\section*{The chain matrix of $N$ identical sections}

\subsection*{Conventions and model}

All two-ports are linear and time invariant. Voltages and currents are rms phasors with time factor $e^{j\omega t}$, $\omega>0$. The chain matrix $M$ is defined by
\begin{equation}
\begin{pmatrix}V_1\\ I_1\end{pmatrix}=M\begin{pmatrix}V_2\\ I_2\end{pmatrix},\qquad
M=\begin{pmatrix}A&B\\ C&D\end{pmatrix},
\end{equation}
where $I_1$ enters port 1 and $I_2$ leaves port 2. The output of one section is then the input of the next, so $N$ identical sections have the chain matrix $M^N$, with entries $A_N,B_N,C_N,D_N$. Reciprocity means $\det M=1$. Write $a=(A+D)/2$, and $\mathbf{1}$ for the unit matrix.

Our model of a CMOS delay line is a ladder of ideal lumped T sections, each made of a series inductor $L_0/2$, a shunt capacitor $C_0$ and another series inductor $L_0/2$. Define
\begin{equation}
R_0=\sqrt{L_0/C_0},\qquad \omega_c=\frac{2}{\sqrt{L_0C_0}},\qquad x=\frac{\omega}{\omega_c}.
\end{equation}
We assume $L_0=500$ pH and $C_0=200$ fF, so every numerical result belongs to this model. Then $R_0=50\,\Omega$ and $f_c=\omega_c/2\pi=31.8$ GHz. At the operating frequency of 10 GHz, $x=0.3142$.

\subsection*{The smallest cascade: two sections}

Each inductor has impedance $jxR_0$ and the capacitor has admittance $2jx/R_0$. Multiplying the three element matrices gives
\begin{equation}\label{eq:cell}
\begin{aligned}
M&=\begin{pmatrix}1&jxR_0\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\2jx/R_0&1\end{pmatrix}
\begin{pmatrix}1&jxR_0\\0&1\end{pmatrix}\\
&=\begin{pmatrix}1-2x^2&2jxR_0(1-x^2)\\2jx/R_0&1-2x^2\end{pmatrix}.
\end{aligned}
\end{equation}
Every factor has determinant 1, so $\det M=1$. Here $A=D=a=1-2x^2$, and therefore $BC=a^2-1=-4x^2(1-x^2)$.

\paragraph{Predict.} Square $M$ and eliminate $BC$. Can you write the result using just $M$ and $\mathbf{1}$?

\medskip
The diagonal entries are $a^2+BC=2a^2-1$, and the off-diagonal entries are $2aB$ and $2aC$. Thus
\begin{equation}\label{eq:two}
M^2=\begin{pmatrix}2a^2-1&2aB\\2aC&2a^2-1\end{pmatrix}=2aM-\mathbf{1}.
\end{equation}
At 10 GHz, $a=0.8026$, which gives $A_2=D_2=0.288$, $B_2/R_0=j\,0.909$ and $C_2R_0=j\,1.01$.

Now drive a cascade from a source $V_s$ of resistance $R_0$ and load it with $R_0$. Since $V_s=V_1+R_0I_1$ and $V_2=R_0I_2$, the transducer gain, the load power divided by the available power $|V_s|^2/4R_0$, is
\begin{equation}\label{eq:gain}
G_N=\frac{4}{|A_N+B_N/R_0+C_NR_0+D_N|^2}.
\end{equation}
Inserting \eqref{eq:two} yields
\begin{equation}\label{eq:gaintwo}
\frac{1}{G_2}=(2a^2-1)^2+4a^2x^2(2-x^2)^2=1+x^6(2a)^2 .
\end{equation}
Two sections deliver all the available power at $x=1/\sqrt2$, where $a=0$ and $M^2=-\mathbf{1}$.

\paragraph{Predict.} Find $M^3$ without multiplying any matrix entries.

\medskip
Multiply \eqref{eq:two} by $M$ and use it once more:
\begin{equation}\label{eq:three}
M^3=2aM^2-M=(4a^2-1)M-2a\,\mathbf{1}.
\end{equation}
The coefficients of $M$ for one, two and three sections are $1$, $2a$ and $4a^2-1$.

\subsection*{The general statement}

\paragraph{Predict.} Our section is reciprocal, symmetric and lossless. Which of these properties does $M^2=2aM-\mathbf{1}$ need?

\medskip
Reciprocity suffices. The Cayley--Hamilton theorem for a $2\times2$ matrix reads $M^2-(A+D)M+(\det M)\mathbf{1}=0$, and $\det M=1$ turns it into that relation. Define the Chebyshev polynomials of the second kind by
\begin{equation}
U_{-1}=0,\qquad U_0=1,\qquad U_n(a)=2aU_{n-1}(a)-U_{n-2}(a).
\end{equation}
Then, for any reciprocal section with a chain matrix and any integer $N\ge1$,
\begin{equation}\label{eq:main}
\boxed{M^N=U_{N-1}(a)\,M-U_{N-2}(a)\,\mathbf{1}.}
\end{equation}
For $N=1$ this says $M=M$. If it holds for $N$, multiplication by $M$ gives
\begin{equation}
M^{N+1}=(2aU_{N-1}-U_{N-2})M-U_{N-1}\mathbf{1}=U_NM-U_{N-1}\mathbf{1},
\end{equation}
which completes the induction. With $U_1=2a$ and $U_2=4a^2-1$, it reproduces \eqref{eq:two} and \eqref{eq:three}.

\subsection*{The passband}

A lossless section conserves $\mathrm{Re}(VI^*)$ for every excitation. With $\sigma=\begin{pmatrix}0&1\\1&0\end{pmatrix}$ this means $M^\dagger\sigma M=\sigma$. If the section is also reciprocal,
\begin{equation}
\begin{pmatrix}A^*&C^*\\B^*&D^*\end{pmatrix}=\sigma M^{-1}\sigma=\begin{pmatrix}A&-C\\-B&D\end{pmatrix},
\end{equation}
so $A$, $D$ and $a$ are real. Define the passband as the frequencies at which $M$ has two distinct eigenvalues of modulus one. Two independent waves then cross each section with unchanged amplitude.

\paragraph{Predict.} The eigenvalues obey $\lambda^2-2a\lambda+1=0$. Which real values of $a$ give a passband?

\medskip
For $|a|<1$, put $a=\cos\theta$ with $0<\theta<\pi$; the roots are $e^{\pm j\theta}$. For $|a|>1$, put $|a|=\cosh\gamma$ with $\gamma>0$; the roots are real, with moduli $e^{\pm\gamma}$. At $|a|=1$ they coincide. The passband of a lossless reciprocal section is therefore $|a|<1$. The addition theorems show that the recurrence and its starting values are satisfied by
\begin{equation}\label{eq:trig}
U_{N-1}(\cos\theta)=\frac{\sin N\theta}{\sin\theta},\qquad
U_{N-1}(\pm\cosh\gamma)=(\pm1)^{N-1}\frac{\sinh N\gamma}{\sinh\gamma}.
\end{equation}
Our ladder has the passband $0<x<1$, with $\theta=2\arcsin x$. For $x>1$ it has $\gamma=2\,\mathrm{arcosh}\,x$.

\subsection*{Ten sections}

At 10 GHz, $\theta=36.62^\circ$, so $U_9=0.181$ and $U_8=-0.849$. Equation \eqref{eq:main} gives
\begin{equation}
A_{10}=D_{10}=0.994,\qquad B_{10}/R_0=j\,0.103,\qquad C_{10}R_0=j\,0.114.
\end{equation}

In the passband, \eqref{eq:cell} has the eigenvector $(Z_B,1)^T$ with eigenvalue $e^{j\theta}$, where $Z_B=R_0\sqrt{1-x^2}$. If the load equals $Z_B$ at each frequency, the output voltage is $e^{-jN\theta}$ times the input voltage, and the group delay is
\begin{equation}
\tau_g=N\frac{d\theta}{d\omega}=\frac{N\sqrt{L_0C_0}}{\sqrt{1-x^2}}.
\end{equation}
For ten sections at 10 GHz, $Z_B=47.5\,\Omega$, the phase lag is $366^\circ$ and $\tau_g=105$ ps.

\paragraph{Predict.} Return to $R_0$ at both ends. What replaces $2a$ in \eqref{eq:gaintwo} for $N$ sections? Will ten sections transmit less than two?

\medskip
By \eqref{eq:main}, $B_N=U_{N-1}B$, $C_N=U_{N-1}C$ and $A_N=D_N$. From $\det M^N=1$ follows $A_N^2=1-4x^2(1-x^2)U_{N-1}^2$. Equation \eqref{eq:gain} becomes
\begin{equation}\label{eq:gainN}
\frac{1}{G_N}=A_N^2+x^2(2-x^2)^2U_{N-1}^2=1+x^6\,U_{N-1}(a)^2 ,
\end{equation}
which is \eqref{eq:gaintwo} for $N=2$. The table lists the insertion loss $-10\log_{10}G_N$ in dB.

\begin{center}
\begin{tabular}{rccc}
\hline
$N$ & 10 GHz & $f_c$ & 40 GHz\\
\hline
1 & 0.00417 & 3.01 & 6.9\\
2 & 0.01075 & 6.99 & 18.7\\
3 & 0.01037 & 10.00 & 30.9\\
10 & 0.00014 & 20.04 & 116.2\\
\hline
\end{tabular}
\end{center}

At 10 GHz ten sections transmit more than two. By \eqref{eq:trig}, $U_{N-1}$ vanishes at $\theta=k\pi/N$, $k=1,\dots,N-1$, where $M^N=(-1)^k\mathbf{1}$ and $G_N=1$. For $N=10$ and $k=2$ this happens at 9.84 GHz, close to the operating frequency.

Throughout the passband, $|U_{N-1}|\le1/\sin\theta$ and $\sin^2\theta=4x^2(1-x^2)$, so
\begin{equation}
\frac{1}{G_N}\le1+\frac{x^4}{4(1-x^2)}.
\end{equation}
At 10 GHz this limits the loss to 0.01172 dB for any number of sections. At $f_c$, the limit $\theta\to\pi$ gives $|U_{N-1}|=N$ and $G_N=1/(1+N^2)$. Above $f_c$, the loss added by one more section tends to $20\gamma/\ln10$ dB as $N$ grows, which is 12.2 dB at 40 GHz.

The loss of ten sections ripples between zero and the passband bound, as the figure shows for the lower half of the passband, with $R_0=50\,\Omega$ at both ends and $f_c=31.8$ GHz. Its zeros lie at 4.98, 9.84 and 14.5 GHz. The curves for one, two and three sections obey the same bound but vary more slowly, and at the operating frequency two and three sections are close to it while ten are close to a zero.

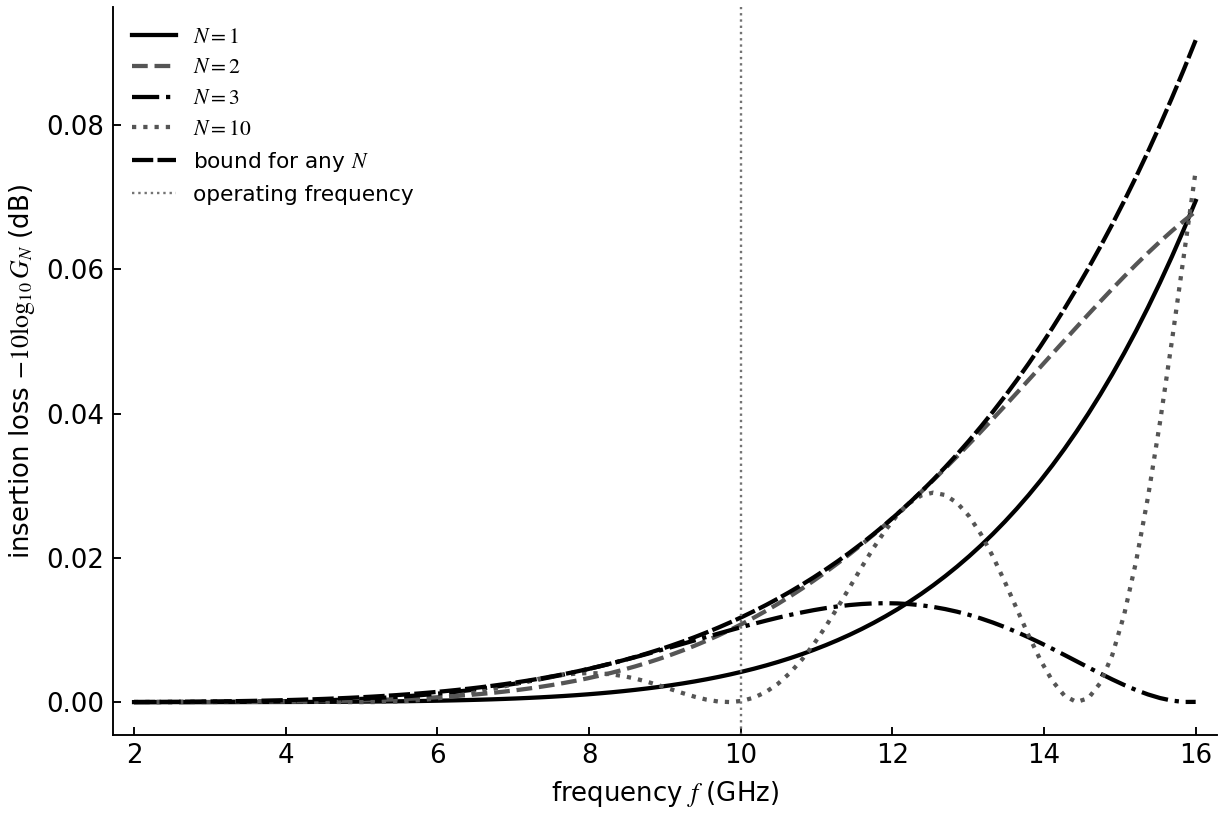

\paragraph{Predict.} Add a resistance $r/2$ in series with each inductor. Does \eqref{eq:main} survive? Does the criterion $|a|<1$?

\medskip
Each element matrix still has determinant 1, so \eqref{eq:main} holds, now with
\begin{equation}
a=1-2x^2+\frac{j\omega rC_0}{2}.
\end{equation}
Since $2a=\lambda+1/\lambda$, an eigenvalue of modulus one would make $a$ real, so no such eigenvalue exists for $r>0$. With an assumed $r=3\,\Omega$ at 10 GHz, $|a|=0.803$ is below 1, yet the eigenvalue moduli are 1.032 and 0.969. The Chebyshev form follows from reciprocity; the passband criterion uses the further premise that the section is lossless.